\section*{How porous must a separation layer be to hold a mixed-mode crack?}

A crack runs to the right inside a thin porous-silicon layer. A stressed epitaxial film lies above the layer and the substrate lies below it. The crack carries an opening stress intensity factor $K_I>0$ and a shear factor $K_{II}$, with
\begin{equation}
t=\tan\psi=\frac{K_{II}}{K_I}.
\end{equation}
The task is to find the porosity $P$ that keeps the crack in the layer when $\psi$ is 15 degrees.

\subsection*{The model}

\begin{itemize}
\item Film, layer and substrate share one set of isotropic elastic constants. Deformation is plane strain with modulus $E'=E/(1-\nu^2)$, where $E$ is Young's modulus and $\nu$ is Poisson's ratio.
\item Film and substrate have toughness $G_c$. The layer has the assumed toughness $(1-P)G_c$, independent of $\psi$.
\item The load is controlled so that the crack grows in the layer at $G=(1-P)G_c$, where $G$ is the release rate of the main crack:
\begin{equation}
G=\frac{K_I^2+K_{II}^2}{E'}=\frac{K_I^2}{E'}(1+t^2).
\end{equation}
\item A crack that leaves does so by a straight kink, long compared with the layer thickness and short compared with the main crack and the film thickness. The tip of the kink then lies in bulk material.
\item The kink angle $\omega$ is measured from the crack plane, positive towards the film. $K_{II}$ is positive when the shear stress $\sigma_{xy}$ ahead of the tip is positive, with $x$ along the growth direction and $y$ towards the film.
\end{itemize}

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} Read it and look for the line that fails.

The crack grows in the layer at $G=(1-P)G_c$. To leave, it must break bulk material, which costs $G_c$. It therefore stays if
\begin{equation}
G<G_c .
\label{eq:slip}
\end{equation}
Inserting the growth condition gives
\begin{equation}
(1-P)G_c<G_c \quad\Longrightarrow\quad P>0 .
\label{eq:wrong}
\end{equation}
Any porosity, however small, would hold the crack. \textbf{(Wrong answer.)}

\subsection*{The symptom}

\textbf{Stop and predict.} Let $P$ shrink towards zero in \eqref{eq:wrong}. What does the answer then say about a crack under strong shear?

It says that the crack still runs straight, whatever the value of $\psi$. Yet at $P=0$ the toughness is the same in every direction, so the path depends on how the release rate varies with direction. The wrong answer contains neither a direction nor $\psi$.

\subsection*{The faulty line}

The fault is in \eqref{eq:slip}. Its right side is the cost of advancing a tip in the bulk. Its left side is the release rate of a different tip, the one that continues along the layer. The tip in the bulk belongs to the kink and has its own release rate $G_k(\omega)$. The correct condition for staying is
\begin{equation}
\max_{\omega} G_k(\omega)<G_c .
\label{eq:right}
\end{equation}

\subsection*{The mended derivation}

\textbf{Step 1: the stress intensity factors of the kink.} Count $t$ and $\omega$ (in radians) as small quantities of the same order. For a vanishingly short kink with traction-free faces in a homogeneous isotropic solid, the Amestoy--Leblond expansion gives
\begin{align}
\frac{k_I}{K_I}&=1-\frac{3}{8}\omega^2-\frac{3}{2}\omega t+\dots,\label{eq:kI}\\
\frac{k_{II}}{K_I}&=\frac{\omega}{2}+t+\dots .\label{eq:kII}
\end{align}
The omitted terms are of fourth order in \eqref{eq:kI} and of third order in \eqref{eq:kII}.

The coefficients can be checked against the stresses that the main crack exerts on the plane at angle $\omega$, at distance $r$ from its tip:
\begin{align}
\sqrt{2\pi r}\,\sigma_{\theta\theta}&=K_I\cos^3\frac{\omega}{2}-3K_{II}\sin\frac{\omega}{2}\cos^2\frac{\omega}{2},\\
\sqrt{2\pi r}\,\sigma_{r\theta}&=K_I\sin\frac{\omega}{2}\cos^2\frac{\omega}{2}+K_{II}\cos\frac{\omega}{2}\left(1-3\sin^2\frac{\omega}{2}\right).
\end{align}
Expanded to the orders kept, these reproduce \eqref{eq:kI} and \eqref{eq:kII}.

\textbf{Stop and predict.} For $t>0$, will the release rate rise when the kink turns towards the film or towards the substrate?

\textbf{Step 2: the release rate of the kink.} Squaring and adding the two factors gives, to second order,
\begin{align}
\frac{E'G_k}{K_I^2}
&=\left(1-\frac{3}{4}\omega^2-3\omega t\right)+\left(\frac{\omega^2}{4}+\omega t+t^2\right)\nonumber\\
&=1+t^2-2\omega t-\frac{\omega^2}{2}.
\end{align}
Division by $E'G/K_I^2=1+t^2$ removes the term $t^2$ at this order:
\begin{equation}
\frac{G_k}{G}=1-2\omega t-\frac{\omega^2}{2}
=1+2t^2-\frac{(\omega+2t)^2}{2}.
\label{eq:ratio}
\end{equation}
The slope at $\omega=0$ is $-2t$. For $t>0$ the release rate therefore rises towards negative $\omega$, which is towards the substrate.

\textbf{Step 3: the maximum.} The completed square in \eqref{eq:ratio} vanishes at
\begin{equation}
\omega^*=-2t,\qquad \frac{G_k^{\max}}{G}=1+2\tan^2\psi .
\label{eq:max}
\end{equation}
At this angle \eqref{eq:kII} gives $k_{II}=0$ to first order, so the most favourable kink is in pure opening to that order.

\textbf{Stop and predict.} The main crack grows at $G=(1-P)G_c$. Which inequality for $P$ follows from \eqref{eq:right}?

\textbf{Step 4: the porosity.} Inserting \eqref{eq:max} and the growth condition into \eqref{eq:right} gives
\begin{equation}
(1-P)(1+2t^2)<1
\quad\Longrightarrow\quad
P>\frac{2t^2}{1+2t^2}=2t^2+O(t^4).
\end{equation}
Since $G_k^{\max}/G$ is known to second order, the threshold is kept to the same order:
\begin{equation}
\boxed{P>2\tan^2\psi}
\label{eq:result}
\end{equation}
The limit that exposed the wrong attempt now behaves properly: as $P\to0$, the condition fails for every small nonzero $\psi$.

\subsection*{The size of the error}

At $\psi$ = 15 degrees, $\tan\psi$ is 0.268. The second-order formulas give these model values:
\begin{itemize}
\item The most favourable kink turns by 30.7 degrees towards the substrate.
\item Its release rate is 1.144 times that of the main crack.
\item The threshold porosity is 0.144, whereas the wrong attempt put it at zero.
\end{itemize}
The error in the threshold is thus the whole of 0.144.

\textbf{Stop and predict.} Two trial layers have porosities 0.05 and 0.20. Which of them holds the crack?

With $P$ counted as a second-order quantity, $G_k^{\max}/G_c=1-P+2t^2$ to second order. The two tests then read:

\begin{center}
\begin{tabular}{cccc}
$P$ & $G/G_c$ & $G_k^{\max}/G_c$ & Correct verdict\\
\hline
0.05 & 0.950 & 1.094 & leaves\\
0.20 & 0.800 & 0.944 & stays
\end{tabular}
\end{center}

The second column lies below one in both rows, so the wrong test passes both layers. The third column exceeds one for the first layer, whose crack can enter the substrate.

Step 3, the search for the maximum over $\omega$, is plotted here for the two trial layers at $\psi$ = 15 degrees, with $G_k/G_c=1-P-2\omega t-\omega^2/2$ to second order. Straight ahead, at $\omega=0$, both curves lie below one. Towards the substrate, at negative $\omega$, only the curve for $P$ = 0.05 rises above one.

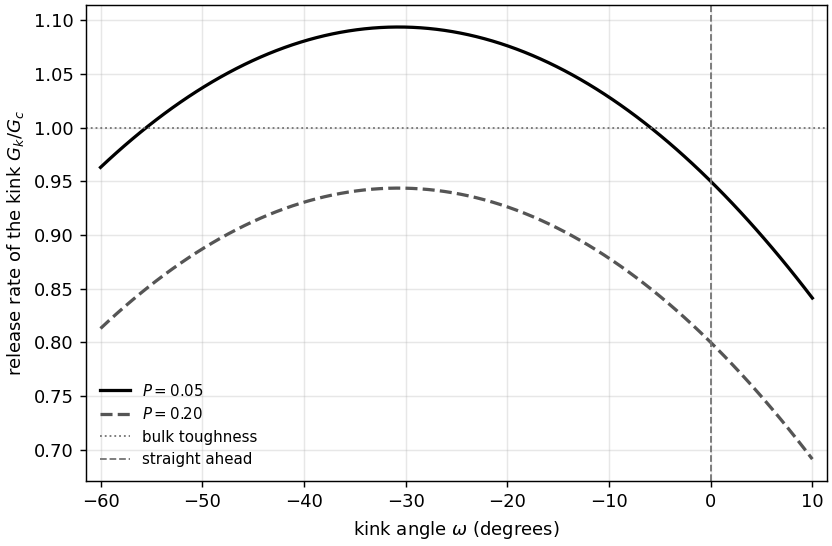

\textbf{One last prediction.} Halve $\psi$. Does the required porosity also halve?

It falls further, to 0.035, because \eqref{eq:result} depends on the square of $\tan\psi$.